# The one-centre assumption in the multipole expansion: the K edge of Cl₂

## Full operator and origin independence

Formulas are in Hartree atomic units, with $c=1/\alpha$; bold $\boldsymbol\alpha$ denotes the Dirac matrices. The nuclei are fixed, one electron passes between fixed orbitals, and the field acts to first order. The wave has real unit polarisation $\boldsymbol\epsilon\perp\mathbf k$, with $k=\omega/c$ and $\omega$ the transition energy. The oscillator strength is

$$f=\frac{2}{\omega}|T|^2,\qquad T=\int J(\mathbf r)\,e^{i\mathbf k\cdot\mathbf r}\,d^3r,\qquad J=c\,\psi_f^\dagger\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\,\psi_i .\tag{1}$$

Moving the origin to $\mathbf a$ multiplies $T$ by $e^{-is}$, with $s=\mathbf k\cdot\mathbf a$, and leaves $f$ unchanged.

Expand $T=\sum_nT_n$, where $T_n=\int J\,(i\mathbf k\cdot\mathbf r)^n\,d^3r/n!$.

- $T_0$ is the electric dipole term E1.
- The part of $T_1$ symmetric in $\boldsymbol\epsilon$ and $\mathbf k$ is E2; the antisymmetric part is M1.
- The fully symmetric part of $T_2$ is E3 (Cartesian, traces kept); the remainder is M2.

The $k^2$ term of the strength is

$$f^{(2)}=\frac{2}{\omega}\left(|T_1|^2+2\,\mathrm{Re}\,T_0^*T_2\right).\tag{2}$$

The first piece holds E2–E2, M1–M1 and M1–E2, the second E1–E3 and E1–M2. Under the shift,

$$T_1\to T_1-isT_0,\qquad T_2\to T_2-isT_1-\tfrac12s^2T_0 .$$

The first piece gains $s^2|T_0|^2-2s\,\mathrm{Im}\,T_0^*T_1$ and the second loses the same amount. The five terms together are origin independent.

## Where the assumption enters

No step so far used the size of the orbitals. Size enters when the series is cut off. Write (1) as

$$f=\frac{2}{\omega}\iint J^*(\mathbf r')\,J(\mathbf r)\,e^{i\mathbf k\cdot(\mathbf r-\mathbf r')}\,d^3r\,d^3r' .$$

Each order is a moment of $\mathbf k\cdot(\mathbf r-\mathbf r')$. The expansion parameter is therefore $k$ times the extent of $J$, wherever the origin lies.

**One-centre assumption:** $J$ is confined to the 1s shell of a single nucleus.

A nonrelativistic hydrogenic 1s orbital has decay length $1/Z$, mean radius $\langle r\rangle=3/(2Z)$ and threshold $\omega=Z^2/2$. Hence

$$\frac kZ=\frac{Z\alpha}{2},\qquad k\langle r\rangle=\frac{3Z\alpha}{4}.$$

For chlorine, $Z$ = 17, these are 0.0620 and 0.0930.

A single core orbital away from the origin still satisfies the assumption, since its displacement is a phase. A core orbital of definite parity in Cl₂ violates it: it has equal weight on both nuclei.

## Dropping the assumption

Put the origin at the bond centre and the nuclei A and B at $\pm R\,\mathbf n/2$, with $\mathbf n$ a unit vector. Let $P$ be the parity operator. The premises are:

- The core orbitals $\chi_A$ and $\chi_B=P\chi_A$ have zero overlap.
- The combinations $\psi_{g,u}=(\chi_A\pm\chi_B)/\sqrt2$ are degenerate, so both lines have the same $\omega$.
- The final orbital is an empty $\sigma_u^*$, with $P\psi_f=-\psi_f$.

The labels $g$ and $u$ on a line refer to its core orbital. Let $t(\mathbf k)$ be the amplitude $\chi_A\to\psi_f$ with the origin on A. Referred to the bond centre it is $e^{i\varphi}t(\mathbf k)$, where

$$\varphi=\tfrac12kR\cos\theta,\qquad \cos\theta=\mathbf n\cdot\mathbf k/k .$$

Inversion reverses $\boldsymbol\alpha$, $\mathbf r$ and the sign of $\psi_f$. The two overall signs cancel, so the amplitude from B is $e^{-i\varphi}t(-\mathbf k)$. Then

$$T_{g,u}=\frac{e^{i\varphi}\,t(\mathbf k)\pm e^{-i\varphi}\,t(-\mathbf k)}{\sqrt2}.\tag{3}$$

The cross terms cancel when the two strengths are added:

$$f_g+f_u=\frac2\omega\left(|t(\mathbf k)|^2+|t(-\mathbf k)|^2\right).\tag{4}$$

The phase $\varphi$ moves intensity between the two lines and drops out of their sum at every order.

## A model for the local amplitude

Take the nonrelativistic, spin-free form $c\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\to-i\boldsymbol\epsilon\cdot\nabla$. This operator is also odd under inversion, so (3) holds. With $\boldsymbol\rho$ measured from A, assume $\chi_A=Ne^{-Z\rho}$. Across the core, assume the hydrogenic 2p shape $\psi_f=C\,(\mathbf n\cdot\boldsymbol\rho)\,e^{-Z\rho/2}$. The real constants $N$ and $C$ cancel in all ratios below.

The gradient gives $iZ(\boldsymbol\epsilon\cdot\hat{\boldsymbol\rho})\chi_A$. Because $\boldsymbol\epsilon\perp\mathbf k$, the directional average of $(\mathbf n\cdot\hat{\boldsymbol\rho})(\boldsymbol\epsilon\cdot\hat{\boldsymbol\rho})e^{i\mathbf k\cdot\boldsymbol\rho}$ is $(\mathbf n\cdot\boldsymbol\epsilon)\,j_1(k\rho)/(k\rho)$, with $j_1(y)=(\sin y-y\cos y)/y^2$. Setting $b=3Z/2$,

$$t=4\pi iZNC\,(\mathbf n\cdot\boldsymbol\epsilon)\int_0^\infty\rho^3e^{-b\rho}\,\frac{j_1(k\rho)}{k\rho}\,d\rho=\frac{8\pi iZNC\,(\mathbf n\cdot\boldsymbol\epsilon)}{(b^2+k^2)^2}.$$

In terms of its dipole limit $t_0$,

$$t=\frac{t_0}{(1+\kappa^2)^2},\qquad \kappa=\frac{2k}{3Z}.$$

At the hydrogenic threshold $\kappa=Z\alpha/3$, so $\kappa$ is the one-centre parameter.

Since $t$ is even in $\mathbf k$, (3) gives $T_g=\sqrt2\,t\cos\varphi$ and $T_u=i\sqrt2\,t\sin\varphi$. Let $f_0$ be the orientation-averaged dipole strength of the $g$ line, and put $D=3f_0(\mathbf n\cdot\boldsymbol\epsilon)^2$. Then

$$f_g=\frac{D\cos^2\varphi}{(1+\kappa^2)^4},\qquad f_u=\frac{D\sin^2\varphi}{(1+\kappa^2)^4}.\tag{5}$$

## The first correction

Through order $k^2$, (5) becomes

$$f_g=D\,(1-4\kappa^2-\varphi^2),\qquad f_u=D\,\varphi^2 .\tag{6}$$

The term $-4\kappa^2$ is present for one centre. The terms $\mp\varphi^2$ are the first correction from dropping the assumption.

The $u$ line has $T_0=0$ and $T_1\propto(\mathbf n\cdot\boldsymbol\epsilon)(\mathbf n\cdot\mathbf k)$. This is symmetric in $\boldsymbol\epsilon$ and $\mathbf k$, so its strength at this order is E2–E2.

For the $g$ line, moving the origin to A multiplies $T_g$ by $e^{-i\varphi}$. The two pieces of (2), in units of $D$, are:

| Origin | From $\lvert T_1\rvert^2$ | From $2\,\mathrm{Re}\,T_0^*T_2$ | $f_g^{(2)}/D$ |
|---|---|---|---|
| Bond centre | $0$ | $-\varphi^2-4\kappa^2$ | $-\varphi^2-4\kappa^2$ |
| Nucleus A | $\varphi^2$ | $-2\varphi^2-4\kappa^2$ | $-\varphi^2-4\kappa^2$ |

The shift redistributes the correction among the multipoles and leaves its value intact.

For randomly oriented molecules, first average about $\mathbf k$, which turns $(\mathbf n\cdot\boldsymbol\epsilon)^2$ into $\tfrac12\sin^2\theta$. With $\mu=\cos\theta$ and $x=kR$, the share of the $u$ line is

$$w=\frac34\int_{-1}^1(1-\mu^2)\sin^2\frac{x\mu}{2}\,d\mu=\frac12\left[1-\frac{3j_1(x)}{x}\right].$$

The averaged strengths are

$$\frac{\bar f_u}{f_0}=\frac{w}{(1+\kappa^2)^4}=\frac{x^2}{20}-\left(\frac{x^4}{560}+\frac{\kappa^2x^2}{5}\right)+O(k^6),\tag{7}$$

$$\frac{\bar f_g+\bar f_u}{f_0}=\frac1{(1+\kappa^2)^4}=1-4\kappa^2+10\kappa^4+O(k^6).\tag{8}$$

At order $k^2$ the two-centre and one-centre losses of the $g$ line stand in the ratio

$$\frac{x^2/20}{4\kappa^2}=\frac{9}{320}\,(ZR)^2,$$

which is independent of the photon energy.

## Size at the Cl K edge

Assume a photon energy of 2800 eV and a bond length of 2 Å. All values below belong to this model. The wavenumber is 1.42 Å⁻¹, so $\kappa$ = 0.0294 and $x$ = 2.84. The largest phase, $kR/2$ = 1.42, exceeds 1.

The one-centre correction $4\kappa^2$ is 0.347 % of $f_0$. The two-centre correction $x^2/20$ is 40.3 %, larger by a factor of 116. Equations (7) and (8) give:

| Treatment | $\bar f_g/f_0$ | $\bar f_u/f_0$ | Sum |
|---|---|---|---|
| Dipole | 1 | 0 | 1 |
| Through $k^2$ | 0.5938 | 0.4027 | 0.996532 |
| Through $k^4$ | 0.7111 | 0.2855 | 0.996539 |
| Full exponential | 0.6949 | 0.3016 | 0.996539 |

**Separate lines.** The dipole-forbidden $u$ line carries 30.3 % of the pair's strength. Truncation at $k^2$ overestimates this line by 33.5 %. Truncation at $k^4$ underestimates it by 5.35 %.

**Sign.** Fix the molecule with $\boldsymbol\epsilon$ in the plane of $\mathbf k$ and $\mathbf n$, so that $D=3f_0\sin^2\theta$. The truncated $f_g$ of (6) is negative when $D>0$ and

$$|\cos\theta|>\frac{2}{x}\sqrt{1-4\kappa^2},$$

that is, for a beam within 45.3° of the bond axis but not along it. At $\theta$ = 30°, (6) gives $f_g/f_0$ = −0.385, while (5) gives 0.0840. An origin-independent truncation can thus yield a negative strength.

**Sum of the pair.** By (4) the two-centre correction cancels here. Truncation at $k^2$ misses the full sum by 7.5 × 10⁻⁶ in units of $f_0$. Under the stated premises, the parameter of order $Z\alpha/2$ governs the summed strength of the degenerate pair, and $kR$ governs its division between the two lines.

The sum of the pair stays flat at 0.9965 $f_0$ as the bond lengthens, while strength passes from the $g$ line to the $u$ line. The curves are the orientation-averaged strengths against $R$ at a photon energy of 2800 eV, so that $\kappa$ is fixed and only $x=kR$ varies. Both truncations of (7) follow the full $u$ curve at small $R$, but at the assumed 2 Å the $k^2$ result already lies well above it and the $k^4$ result has begun to fall below it.

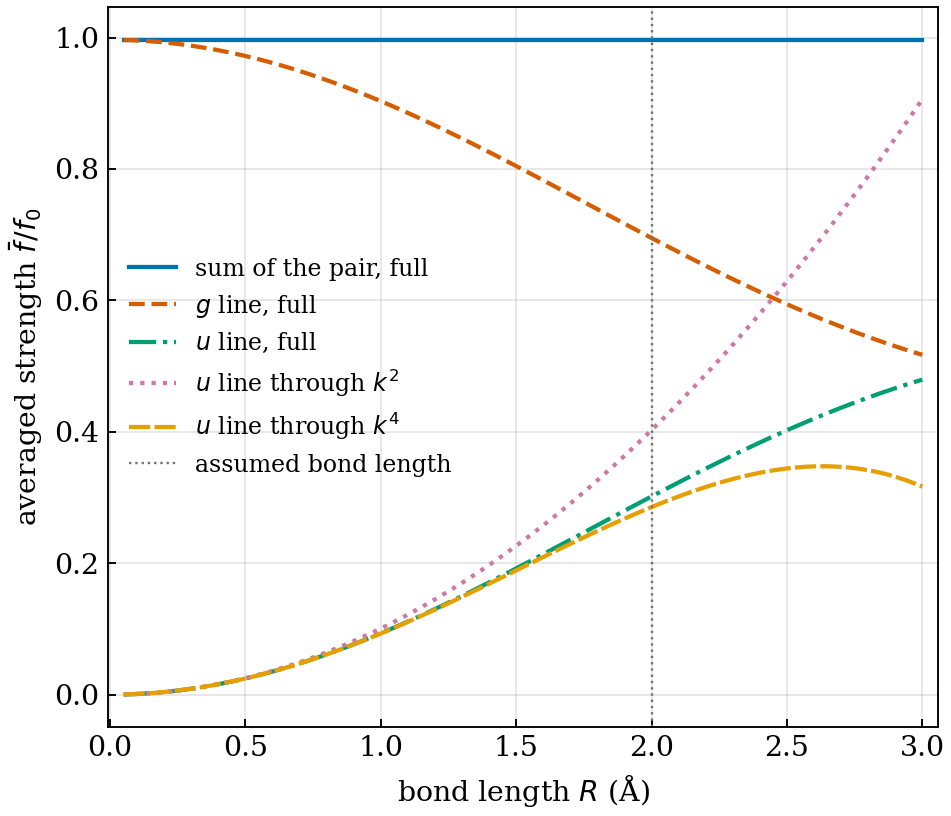

